# Why the Clausius sum has a sign, and how it yields entropy

Dear colleague,

Let a body run through a cycle while it exchanges heat with reservoirs. Divide each heat it receives by the temperature of the reservoir that supplies it, and add. The sum is never positive. From this one statement follow the existence of entropy, a lower bound on its change in any process, and the rule that it cannot fall in an adiabatic process. I derive these in order and then apply them to an undercooled semiconductor melt that freezes in a furnace.

## 1. Premises and conventions

**Signs.** $Q$ is the heat received by the system and $W$ the work done by the system. Both may be negative. The system is closed, so no matter crosses its boundary.

**First law.** There is an energy $U$, a function of state, with
$$\Delta U = Q - W. \tag{1}$$
Over a cycle $\Delta U=0$, hence $W=Q$.

**Reservoirs.** A reservoir exchanges heat but no work, keeps one temperature, and is back in its initial state once the net heat it has given up is zero.

**Temperature.** $T>0$ is the ideal-gas temperature. An ideal gas obeys $pV=nRT$, and its energy depends on $T$ alone. I use a gas with constant molar heat capacity $C_V$.

**Reversible processes.** A reversible process can be run backward through the same states, with the same reservoirs and with the sign of every heat and work changed. Heat then passes between bodies of equal temperature. Such processes are admitted as limits of slow, frictionless ones.

**Second law, in Kelvin's form.** No cyclic device can take heat from a single reservoir and deliver an equal, positive amount of work while nothing else changes.

## 2. A gas engine that moves heat between two temperatures

We need a reversible engine that links a reservoir at $T_0$ with one at $T$. Let $n$ moles of ideal gas perform four reversible steps:

1. At $T_0$ the volume changes from $V_1$ to $V_2$.
2. Without heat exchange the gas goes from $(T_0,V_2)$ to $(T,V_3)$.
3. At $T$ the volume changes from $V_3$ to $V_4$.
4. Without heat exchange the gas returns from $(T,V_4)$ to $(T_0,V_1)$.

On an isotherm the energy of the gas is constant, so the heat received equals the work done:
$$Q_0=\int_{V_1}^{V_2}\frac{nRT_0}{V}\,dV=nRT_0\ln\frac{V_2}{V_1},\qquad
Q_T=nRT\ln\frac{V_4}{V_3}.$$

On an adiabat the first law reads $nC_V\,dT=-p\,dV=-nRT\,dV/V$. Separating the variables gives $C_V\,dT/T=-R\,dV/V$, so $V\,T^{C_V/R}$ is constant. Applied to steps 2 and 4 this gives
$$V_3=V_2\left(\frac{T_0}{T}\right)^{C_V/R},\qquad V_4=V_1\left(\frac{T_0}{T}\right)^{C_V/R}.$$
The common factor cancels in the ratio, so $V_4/V_3=V_1/V_2$. Hence $Q_T=-nRT\ln(V_2/V_1)$, and
$$\frac{Q_0}{T_0}+\frac{Q_T}{T}=0. \tag{2}$$

The logarithm $\ln(V_2/V_1)$ can be given any real value, so the engine can be set to exchange any desired heat, of either sign, with the reservoir at $T$.

## 3. The inequality for a cycle

Let your system, whatever it contains, complete a cycle in which it receives heats $Q_1,\dots,Q_N$ from reservoirs at $T_1,\dots,T_N$. Nothing is assumed about reversibility, nor about a uniform temperature inside the system. By the first law it delivers the work $\sum_i Q_i$.

Now repair the reservoirs. Take one further reservoir at a temperature $T_0$ different from every $T_i$. For each $i$ run one gas engine between $T_0$ and $T_i$, adjusted so that it puts the heat $Q_i$ back into reservoir $i$. The gas then receives $-Q_i$ at $T_i$, and by (2) it receives from the reservoir at $T_0$ the heat
$$q_i=T_0\,\frac{Q_i}{T_i}.$$
Since the gas completes a cycle, its engine delivers the work $q_i-Q_i$.

At the end the system, every gas and the reservoirs $1,\dots,N$ are in their initial states. The total work delivered is
$$W_{\rm tot}=\sum_i Q_i+\sum_i\,(q_i-Q_i)=\sum_i q_i=T_0\sum_i\frac{Q_i}{T_i}.$$
This is also the total heat drawn from the single reservoir at $T_0$. If it were positive, the whole assembly would be the device that Kelvin's statement forbids. So $W_{\rm tot}\le 0$, and because $T_0>0$,
$$\sum_i\frac{Q_i}{T_i}\le 0. \tag{3}$$

If the reservoir temperature varies continuously along the cycle, treat the process as the limit of processes with finitely many reservoirs. Inequality (3) holds for each of them, and a weak inequality survives a limit:
$$\oint\frac{\delta Q}{T_{\rm res}}\le 0. \tag{4}$$
This is the Clausius inequality. The temperature in it belongs to the reservoir that supplies the heat.

## 4. Reversible cycles and the existence of entropy

Suppose the cycle is reversible. Run backward, it is again a cycle, with every $\delta Q$ replaced by $-\delta Q$ at the same reservoir temperature. Inequality (4) for the backward cycle says that $-\oint\delta Q/T_{\rm res}\le0$. Together with (4) for the forward cycle this leaves only the value zero. In a reversible exchange the system has the temperature of the reservoir, so $T_{\rm res}$ may be replaced by the system's own $T$:
$$\oint\frac{\delta Q_{\rm rev}}{T}=0. \tag{5}$$

Let $A$ and $B$ be two equilibrium states joined by two reversible paths $a$ and $b$. Going out along $a$ and back along $b$ is a reversible cycle. The way back contributes minus the integral along $b$, so (5) gives
$$\int_{A,\,a}^{B}\frac{\delta Q_{\rm rev}}{T}=\int_{A,\,b}^{B}\frac{\delta Q_{\rm rev}}{T}.$$
The integral depends on the end states and not on the path. Choose a reference state, assign it any value of $S$, and define for every state that a reversible path connects with it
$$S(B)-S(A)=\int_A^B\frac{\delta Q_{\rm rev}}{T},\qquad dS=\frac{\delta Q_{\rm rev}}{T}. \tag{6}$$
This $S$ is a function of state, fixed up to one additive constant. If a system has parts at different temperatures, each part contributes its own heat divided by its own temperature, so the entropies of the parts add.

The ideal gas shows what the division by $T$ achieves. Its reversible heat is $\delta Q=nC_V\,dT+nRT\,dV/V$. Take it from $(T_1,V_1)$ to $(T_2,V_2)$ in two ways. Heating first and then expanding at $T_2$ takes more heat than expanding at $T_1$ and then heating, by
$$nR\,(T_2-T_1)\ln\frac{V_2}{V_1}$$
if $T_2>T_1$ and $V_2>V_1$. So heat is not a function of state. Division by $T$ turns the same expression into $nC_V\,dT/T+nR\,dV/V$, the differential of a function of $T$ and $V$, and every path gives
$$\Delta S=nC_V\ln\frac{T_2}{T_1}+nR\ln\frac{V_2}{V_1}.$$

## 5. An arbitrary process

Let the system go from equilibrium state $A$ to equilibrium state $B$ by any process, violent or gentle. Close the cycle with a reversible path from $B$ to $A$. Inequality (4) for the whole cycle reads
$$\int_A^B\frac{\delta Q}{T_{\rm res}}+\int_B^A\frac{\delta Q_{\rm rev}}{T}\le 0.$$
By (6) the second integral is $S(A)-S(B)=-\Delta S$. Therefore
$$\Delta S\ge\int_A^B\frac{\delta Q}{T_{\rm res}}, \tag{7}$$
with equality if the process is reversible, by (6). The difference of the two sides,
$$\sigma=\Delta S-\int_A^B\frac{\delta Q}{T_{\rm res}}\ge0,$$
is the entropy produced. A process with $\sigma>0$ is irreversible, since a reversible one has $\sigma=0$.

In an adiabatic process $\delta Q=0$ throughout, and (7) becomes
$$\Delta S\ge 0. \tag{8}$$

The word *adiabatic* matters. A system that gives heat to a reservoir has a negative right-hand side in (7), and its entropy may fall. Consider the system together with a single reservoir at $T_{\rm res}$. The reservoir receives $-Q$ at its own temperature, and its entropy changes by $-Q/T_{\rm res}$. The sum of both entropy changes is $\Delta S-Q/T_{\rm res}=\sigma$. The pair exchanges no heat with anything else, so $\sigma\ge0$ is statement (8) for the pair.

## 6. A reversible way to heat a body

For the numbers we need the entropy change of a body heated at constant pressure from $T_1$ to $T_2>T_1$, with constant heat capacity $C$. Set $x=\ln(T_2/T_1)$ and use $N$ reservoirs at the temperatures $T_1e^{jx/N}$, $j=1,\dots,N$. In each step the body warms up to the next reservoir. The heat of that step, divided by the reservoir temperature, is $C(1-e^{-x/N})$, the same for every $j$. The sum is
$$NC\left(1-e^{-x/N}\right)\;\longrightarrow\;Cx\qquad(N\to\infty).$$

To cool the body again, each step uses the next lower temperature of the ladder. The sum is $NC(1-e^{x/N})$, which tends to $-Cx$. In the limit the way back undoes the way out, with the same reservoir temperatures and opposite heats. The limiting path is reversible, and
$$\Delta S=C\ln\frac{T_2}{T_1}. \tag{9}$$
For finite $N$ the heating sum lies below this value, because $1-e^{-u}<u$ for $u>0$. That is (7) at work: finite temperature steps produce entropy.

## 7. An undercooled melt freezing in a furnace

Take one mole of a model semiconductor. The furnace is a reservoir at $T_b=$ 1600 K. The melt is at the same temperature, below its melting point, and no crystal has formed in it yet. Then it freezes completely, and the crystal ends at $T_b$. The pressure $p$ is constant, and the only work is that of the volume change against $p$.

The material parameters are assumed: a melting point $T_m=$ 1700 K, a heat of melting $L=$ 50 kJ/mol at $T_m$, and constant molar heat capacities $C_\ell=$ 30 J/(mol K) for the liquid and $C_s=$ 25 J/(mol K) for the crystal. I also assume that the liquid can be warmed and cooled reversibly between $T_b$ and $T_m$ without freezing, so that its entropy is defined there.

**Heat.** At constant pressure $Q=\Delta U+p\,\Delta V=\Delta H$, where $H=U+pV$ is a function of state. We may therefore compute $Q$ along a detour: warm the liquid to $T_m$, freeze it there, and cool the crystal to $T_b$. This gives
$$Q=\Delta H=-L+(C_\ell-C_s)(T_m-T_b),$$
or −49.5 kJ/mol. The melt gives off heat.

**Entropy.** The actual freezing at $T_b$ is not known to be reversible, so $Q/T_b$ may not be taken for $\Delta S$. The detour is reversible: (9) covers the warming and the cooling, and at $T_m$ liquid and crystal coexist in equilibrium. Hence
$$\Delta S=-\frac{L}{T_m}+(C_\ell-C_s)\ln\frac{T_m}{T_b},$$
or -29.11 J/(mol K). The entropy of the material falls.

**The bound.** All heat is exchanged with the furnace, so the integral in (7) is $Q/T_b$, or -30.94 J/(mol K). This holds even if the released heat warms the melt while it freezes, since only the reservoir temperature enters. The entropy change lies above the bound, and the entropy produced is
$$\sigma=\Delta S-\frac{Q}{T_b}=L\left(\frac1{T_b}-\frac1{T_m}\right)-(C_\ell-C_s)\left[\frac{T_m-T_b}{T_b}-\ln\frac{T_m}{T_b}\right],$$
or 1.83 J/(mol K).

Its sign can be read off from another form. Let $L(T)=L-(C_\ell-C_s)(T_m-T)$ be the heat released per mole on freezing at $T$. Then
$$\sigma=\int_{T_b}^{T_m}\frac{L(T)}{T^2}\,dT,$$
as integration term by term confirms. $L(T)$ is linear in $T$ and positive at both ends of the range, so $\sigma>0$. The freezing is irreversible.

The entropy change $\Delta S$ of the material and its bound $Q/T_b$ are plotted against the furnace temperature, with $T_m=$ 1700 K, $L=$ 50 kJ/mol, $C_\ell=$ 30 J/(mol K) and $C_s=$ 25 J/(mol K) held fixed. The vertical gap between the curves is $\sigma$. It narrows as the furnace temperature rises and closes at $T_m$, where liquid and crystal coexist in equilibrium.

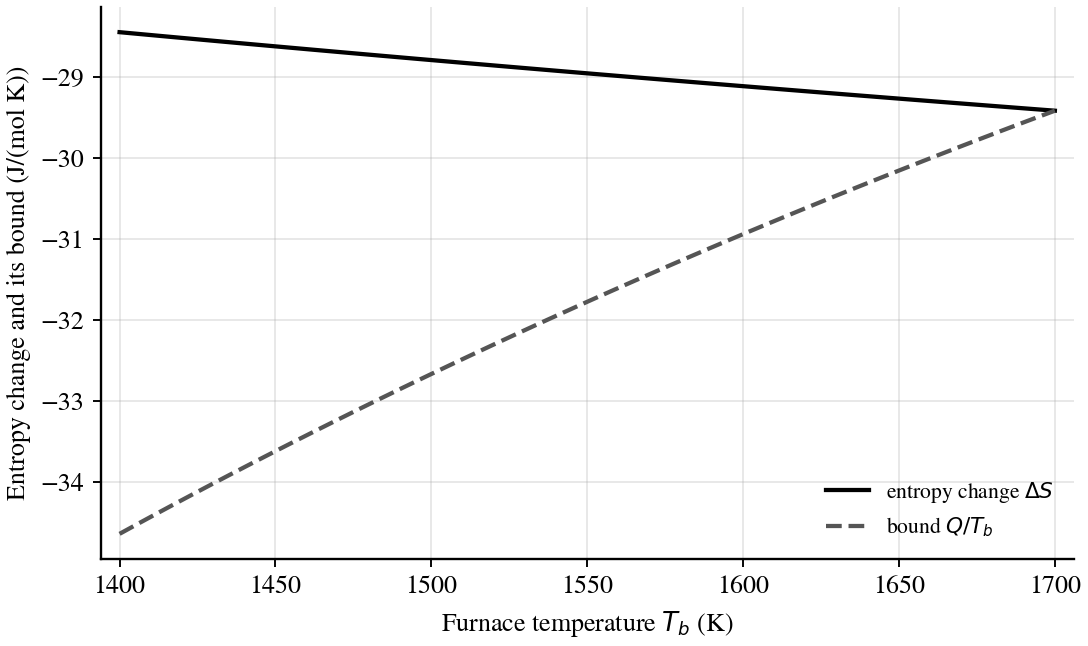

**The same numbers as a cycle.** Return the crystal to the undercooled liquid by the reversed detour. The four steps are:

| Step | Heat received, kJ/mol | $\int\delta Q/T_{\rm res}$, J/(mol K) |
|---|---:|---:|
| Melt freezes in the furnace at $T_b$ | -49.5 | -30.94 |
| Crystal is warmed reversibly to $T_m$ | 2.5 | 1.52 |
| Crystal melts reversibly at $T_m$ | 50.0 | 29.41 |
| Liquid is cooled reversibly to $T_b$ | -3.0 | -1.82 |
| Whole cycle | 0 | -1.83 |

The heats cancel, as the first law requires, because the net work at constant pressure is $p\oint dV=0$. The Clausius sum does not cancel. It is negative, as (4) allows, and equals $-\sigma$.

The furnace gains 30.94 J/(mol K), more than the material loses. Material and furnace together form an adiabatic system, and its entropy rises by $\sigma$. The crystal may have less entropy than the melt; what (8) forbids is a fall of the total.